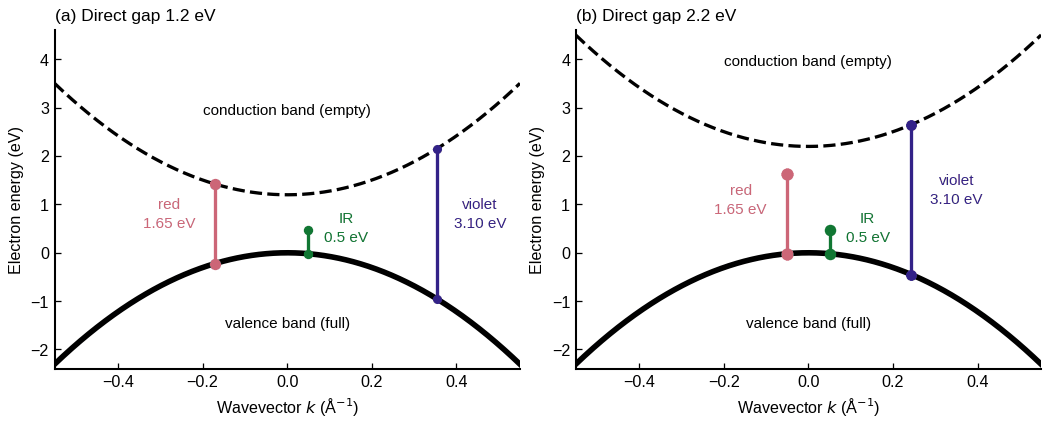

Each panel is a model crystal at zero temperature, with sharp bands and no attraction between an excited electron and the hole it leaves. A simple search decides which light it can absorb.

**1. Draw the bands.** Near a smooth maximum or minimum, energy changes as the square of the wavevector $k$. Hence the two parabolas. Here they have equal and opposite curvature, so their vertical separation is $E_g + Ck^2$, where $E_g$ is the gap at $k=0$ and $C$ is set by the curvatures.

**2. Turn the photon into a rod.** Its length is the photon energy $E$. It stands upright because light carries very little momentum: a violet photon's wavevector is about 0.0016 Å⁻¹, too small to see on this axis.

**3. Slide the rod.** Keep its foot on the full band and move it sideways until its top meets the empty band. That happens where

$$k=\pm\sqrt{\frac{E-E_g}{C}}.$$

Either sign works; the drawing shows one. If $E<E_g$, there is no solution. The rod is already too short at the centre, and moving outwards only widens the space to be bridged.

**Now change the settings.** Lengthening the rod pushes its landing place outwards. Flattening the bands does the same. Raising the gap pulls it inwards, until the rod no longer fits. Compare the red rods in the two panels: the photon is unchanged, but its upper dot has lost its landing place.

The violet rod fits in both panels, so test the square root on it. Its energy beyond the gap is 1.9 eV in (a) and 0.9 eV in (b), so $k$ should shrink by a factor $\sqrt{0.9/1.9}\approx0.69$. Read the two positions from the axes and divide.

That ratio also counts opportunities. In three dimensions, the matching wavevectors form a spherical shell. Its area grows as $k^2$, but its thickness per unit of energy shrinks as $1/k$, so the number of available transitions grows as $k$. Violet light therefore has about 31% fewer of them in (b), although its rod still fits.